# Appendix: Passive realisability and unavoidable loss of an optical matrix

A programmable mesh can apply a matrix $M$ to optical amplitudes without gain only up to a common factor $c$. This appendix derives three results for a square matrix: the largest possible $|c|$, the number of extra modes that a lossless circuit containing $cM$ must have, and the power that is necessarily lost.

## 1. Premises and conventions

Light of one frequency enters through $N$ input modes with complex amplitudes $a=(a_1,\dots,a_N)^T$ and leaves through $N$ output modes with amplitudes $b$. The amplitudes are normalised so that $a^\dagger a$ and $b^\dagger b$ are powers. The norm is $\lVert a\rVert=\sqrt{a^\dagger a}$, and $e_j$ is the unit vector of mode $j$. The premises are as follows.

1. The device is linear and in steady state. With no light in any other incoming mode, $b=Ta$, where $T$ is an $N\times N$ matrix.
2. The device is passive: $b^\dagger b\le a^\dagger a$ for every $a$.
3. Lossless phase shifters and lossless two-mode couplers of any setting are available, in any number. Extra inputs may be left dark, and extra outputs may be absorbed.

One *extra mode* means one additional incoming amplitude together with one additional outgoing amplitude. A waveguide that ends in an absorber, followed by a new dark waveguide, therefore counts as one extra mode.

The target $M$ is a nonzero complex $N\times N$ matrix. It is realised with scale $c$ if $T=cM$. Its singular value decomposition is

$$M=W\Sigma V^\dagger,\qquad \Sigma=\mathrm{diag}(s_1,\dots,s_N),\qquad s_1\ge s_2\ge\dots\ge s_N\ge 0, \tag{1}$$

with unitary $W$ and $V$. The largest singular value is $s_{\max}=s_1>0$, and $m$ denotes how many of the $s_i$ equal $s_{\max}$.

## 2. The bound on the scale

Let $x=V^\dagger a$. Since $V$ is unitary, $\lVert x\rVert=\lVert a\rVert$. Since $W$ is unitary as well,

$$\lVert cMa\rVert^2=|c|^2\sum_{i=1}^N s_i^2|x_i|^2\le |c|^2s_{\max}^2\lVert a\rVert^2. \tag{2}$$

Equality holds for $a=Ve_1$, for which $x=e_1$. Premise 2 applied to this input requires $|c|^2s_{\max}^2\le1$. Conversely, if $|c|s_{\max}\le 1$, then (2) gives $\lVert cMa\rVert\le\lVert a\rVert$ for every $a$. Hence

$$cM\ \text{satisfies premise 2}\iff |c|\le\frac{1}{s_{\max}}. \tag{3}$$

The phase of $c$ is free. It remains to show that every matrix allowed by (3) can be built.

## 3. Unitary matrices from couplers

A coupler acts on two modes through

$$G(\theta,\varphi)=\begin{pmatrix}\cos\theta & e^{-i\varphi}\sin\theta\\ -e^{i\varphi}\sin\theta&\cos\theta\end{pmatrix}. \tag{4}$$

Multiplication gives $GG^\dagger=I$, and $G(\theta,\varphi)^\dagger=G(-\theta,\varphi)$ is again a coupler. The fraction of power crossing from one mode to the other, with one input driven, is $\sin^2\theta$.

Let $(p,q)^T$ be two entries of a vector with $p\neq0$. Choose $\theta$ and $\varphi$ so that $q/p=e^{i\varphi}\tan\theta$ with $0\le\theta<\pi/2$. Then

$$G(\theta,\varphi)\begin{pmatrix}p\\q\end{pmatrix}=\begin{pmatrix}p/\cos\theta\\0\end{pmatrix}. \tag{5}$$

The second entry vanishes, and the first keeps the phase of $p$. If $p=0$ and $q\ne0$, the setting $\theta=\pi/2$ moves $q$ into the first entry up to a phase. If both vanish, no coupler is needed.

Now let $U$ be a unitary $n\times n$ matrix. Couplers on rows $(n-1,n)$, then $(n-2,n-1)$, and so on up to $(1,2)$, remove all entries of the first column below the top one. The product is still unitary, so the remaining entry has modulus one. The first row also has unit norm, so its other entries vanish. What remains is a phase and a unitary block of size $n-1$, to which the same procedure applies. After at most $n(n-1)/2$ couplers a diagonal matrix of phases is left. Inverting the sequence expresses $U$ as a product of couplers and phase shifters, so by premise 3 every unitary matrix can be built.

## 4. Lossless embedding and its size

**Construction.** Let $|c|\le1/s_{\max}$ with $c\neq0$, and write $\sigma_i=|c|s_i\le1$. With the phase of $c$ absorbed in $W'=e^{i\arg c}W$,

$$T=cM=W'\,\mathrm{diag}(\sigma_1,\dots,\sigma_N)\,V^\dagger. \tag{6}$$

Let $k$ be the number of $\sigma_i$ below one. These are the last $k$ in the ordering of (1). Collect them in the diagonal matrix $\Delta$ and set $K=\sqrt{I_k-\Delta^2}$. Add $k$ modes and define

$$Z=\begin{pmatrix}I_{N-k}&0&0\\0&\Delta&-K\\0&K&\Delta\end{pmatrix},\qquad
S=\begin{pmatrix}W'&0\\0&I_k\end{pmatrix}Z\begin{pmatrix}V^\dagger&0\\0&I_k\end{pmatrix}. \tag{7}$$

The matrix $Z$ consists of $k$ separate couplers, each joining one mode with $\sigma_i<1$ to its own extra mode. It is unitary because $\Delta^2+K^2=I_k$ and the diagonal matrices $\Delta$ and $K$ commute. So $S$ is unitary, and Section 3 shows that it can be built. The upper left $N\times N$ block of $Z$ is $\mathrm{diag}(\sigma_1,\dots,\sigma_N)$, so the corresponding block of $S$ is $T$. With the extra inputs dark, the first $N$ outputs carry $b=Ta$. For $c=0$, absorbing all the input light realises $T=0$. Every scale allowed by (3) is therefore realisable.

**Minimality.** Consider any lossless circuit with $k'$ extra modes that contains $T$:

$$S'=\begin{pmatrix}T&B\\C&D\end{pmatrix}. \tag{8}$$

Lossless means $y^\dagger S'^\dagger S'y=y^\dagger y$ for every complex $y$. The Hermitian matrix $S'^\dagger S'-I$ then has a vanishing quadratic form, so all its eigenvalues are zero and $S'^\dagger S'=I$. The upper left block of this equation reads

$$C^\dagger C=I_N-T^\dagger T=V\,\mathrm{diag}(1-\sigma_1^2,\dots,1-\sigma_N^2)\,V^\dagger. \tag{9}$$

The right side has rank $k$. The left side has the rank of $C$, which is at most $k'$ because $C$ has $k'$ rows. Therefore $k'\ge k$, and construction (7) attains the minimum.

At full scale, $|c|=1/s_{\max}$, the condition $\sigma_i<1$ means $s_i<s_{\max}$. The minimum number of extra modes is then

$$k=\#\{i:\ s_i<s_{\max}\}=N-m. \tag{10}$$

Singular values are counted with multiplicity, and zeros are included. For $0<|c|<1/s_{\max}$ every $\sigma_i$ is below one, and $k=N$.

## 5. The unavoidable loss

The power missing from the $N$ outputs is

$$P_{\mathrm{loss}}(a)=a^\dagger a-|c|^2a^\dagger M^\dagger Ma. \tag{11}$$

For fixed $a$ this does not increase with $|c|$. The choice $|c|=1/s_{\max}$ therefore minimises the loss for all inputs at once, and the minimum is

$$P_{\min}(a)=\sum_{i=1}^N\left(1-\frac{s_i^2}{s_{\max}^2}\right)|x_i|^2,\qquad x=V^\dagger a. \tag{12}$$

By (9) this equals $\lVert Ca\rVert^2$, the power leaving through the extra outputs of the lossless embedding. It vanishes for every input exactly when all singular values are equal, that is, when $M$ is a multiple of a unitary matrix.

A single figure for the whole matrix follows from driving one input port at a time with the same power and averaging over the $N$ ports. Since $\sum_j e_j^\dagger M^\dagger Me_j=\mathrm{tr}\,M^\dagger M=\sum_i s_i^2$, the mean transmitted fraction at full scale is

$$\bar\eta=\frac{1}{N s_{\max}^2}\sum_{i=1}^N s_i^2,\qquad \frac1N\le\bar\eta\le1. \tag{13}$$

The lower limit is reached when a single singular value is nonzero, which is the rank-one case. The upper limit is reached when all singular values are equal.

## 6. Rank-one matrices

Let $M=uv^\dagger$ with nonzero $u$ and $v$, and let $N\ge2$. Then $M^\dagger M=\lVert u\rVert^2\,vv^\dagger$ has the eigenvalue $\lVert u\rVert^2\lVert v\rVert^2$ for the eigenvector $v$, and zero for every vector orthogonal to $v$. Hence

$$s_{\max}=\lVert u\rVert\,\lVert v\rVert,\qquad m=1,\qquad k=N-1,\qquad \bar\eta=\frac1N. \tag{14}$$

With $\hat u=u/\lVert u\rVert$ and $\hat v=v/\lVert v\rVert$, the full-scale matrix for positive $c$ is $T=\hat u\hat v^\dagger$. An input $a$ delivers the power $|\hat v^\dagger a|^2$, and the part of $a$ orthogonal to $v$ is lost.

A direct circuit follows from Section 3. Assume that all components of $u$ and $v$ are nonzero. Apply (5) to $\hat v$, with couplers on the pairs $(N-1,N)$ up to $(1,2)$. When the pair $(j,j+1)$ is reached, its lower entry has collected the norm of all components from $j+1$ to $N$. Therefore

$$\sin^2\theta_j=\frac{\sum_{l=j+1}^N|v_l|^2}{\sum_{l=j}^N|v_l|^2},\qquad \varphi_j=\arg v_{j+1}-\arg v_j. \tag{15}$$

The product $Q_v$ of these $N-1$ couplers satisfies $Q_v\hat v=e^{i\chi}e_1$ with $\chi=\arg v_1$. Taking the adjoint and multiplying by $Q_v$ from the right gives $e_1^\dagger Q_v=e^{i\chi}\hat v^\dagger$. Waveguide 1 thus carries $e^{i\chi}\hat v^\dagger a$, and the other $N-1$ waveguides end in absorbers.

The same construction for $u$ gives $Q_u\hat u=e^{i\psi}e_1$ with $\psi=\arg u_1$, hence $Q_u^\dagger e_1=e^{-i\psi}\hat u$. A phase shift $\psi-\chi$ in waveguide 1, followed by $Q_u^\dagger$ with $N-1$ new dark waveguides, produces

$$Q_u^\dagger e_1\,e^{i(\psi-\chi)}\,e_1^\dagger Q_v=\hat u\hat v^\dagger. \tag{16}$$

The circuit has $2(N-1)$ couplers and $N-1$ extra modes, the minimum number in (14).

## 7. Illustration: an 8×8 silicon nitride mesh

Consider a model mesh of silicon nitride waveguides with $N=8$, whose waveguides and couplers are assumed lossless. It is loaded with $M=uv^\dagger$, where $u$ and $v$ are the real vectors in the table. No material property enters the calculation.

The columns $X^{\mathrm{in}}_j$ and $X^{\mathrm{out}}_j$ give the cross-coupled power fraction $\sin^2\theta_j$ between waveguides $j$ and $j+1$, from (15) for $v$ and from its counterpart for $u$. The last column gives the total output power when port $j$ alone receives 1 mW, namely this power times $v_j^2/\lVert v\rVert^2$.

| $j$ | $u_j$ | $v_j$ | $X^{\mathrm{in}}_j$ | $X^{\mathrm{out}}_j$ | Output power (mW) |
|---|---|---|---|---|---|
| 1 | 1.0 | 0.9 | 0.715 | 0.670 | 0.2852 |
| 2 | 0.6 | -0.4 | 0.921 | 0.823 | 0.0563 |
| 3 | -0.3 | 0.7 | 0.738 | 0.946 | 0.1725 |
| 4 | 0.8 | 0.2 | 0.971 | 0.595 | 0.0141 |
| 5 | 0.5 | -0.6 | 0.731 | 0.734 | 0.1268 |
| 6 | -0.7 | 0.5 | 0.745 | 0.290 | 0.0880 |
| 7 | 0.4 | 0.3 | 0.877 | 0.200 | 0.0317 |
| 8 | 0.2 | -0.8 | – | – | 0.2254 |

**Scale.** The squared norms are $\lVert u\rVert^2=$ 3.03 and $\lVert v\rVert^2=$ 2.84, so $s_{\max}=$ 2.93 and $|c|\le$ 0.341. The entry of $M$ with the largest modulus is $u_1v_1=$ 0.900. Every entry of $M$ is thus below one in modulus, yet $M$ itself is not passive: with $c=1$, an input of 1 mW proportional to $v$ would have to produce 8.61 mW. At full scale the entry $u_1v_1$ is realised as 0.307.

The scale $|c|$ is varied in the figure, which shows the total output power $\lVert cMa\rVert^2$ that the matrix $cM$ prescribes for three inputs of 1 mW each, with $u$ and $v$ fixed as in the table. The curve for the input proportional to $v$ reaches the input power at $|c|=1/s_{\max}$, and beyond this scale the device would need gain. The curves for ports 1 and 4 alone stay below the input power over the whole plotted range, so these single-port inputs do not reveal the bound.

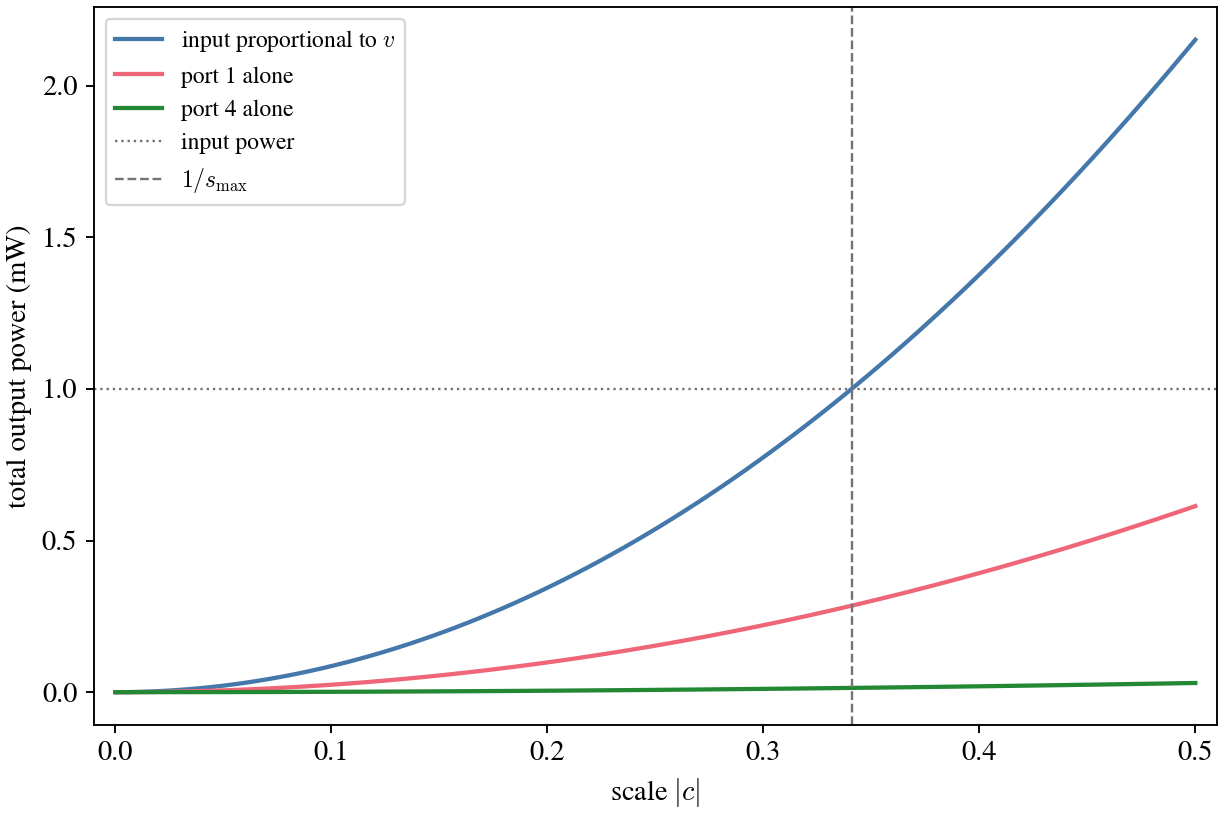

**Size.** One singular value equals $s_{\max}$ and seven are zero. The lossless embedding therefore needs seven extra modes, 15 modes in total. The circuit of Section 6 uses 14 couplers. Since $u_1$ and $v_1$ are positive, $\chi=\psi=0$, and the phase shift in waveguide 1 is zero. Each coupler phase is $0$ where neighbouring components have equal signs and $\pi$ where they differ.

**Loss.** An input proportional to $v$ passes without loss. An input in ports 1 and 2 with amplitudes proportional to $(-v_2,v_1)$ is orthogonal to $v$ and is lost completely. For single-port inputs the loss is $-10\log_{10}(v_j^2/\lVert v\rVert^2)$ dB. It is smallest at port 1, with 5.45 dB, and largest at port 4, with 18.5 dB. The mean transmitted fraction over the eight ports is $\bar\eta=1/8$, which corresponds to 9.03 dB. By (12), no passive device that realises a multiple of this $M$ has a smaller loss for any of these inputs.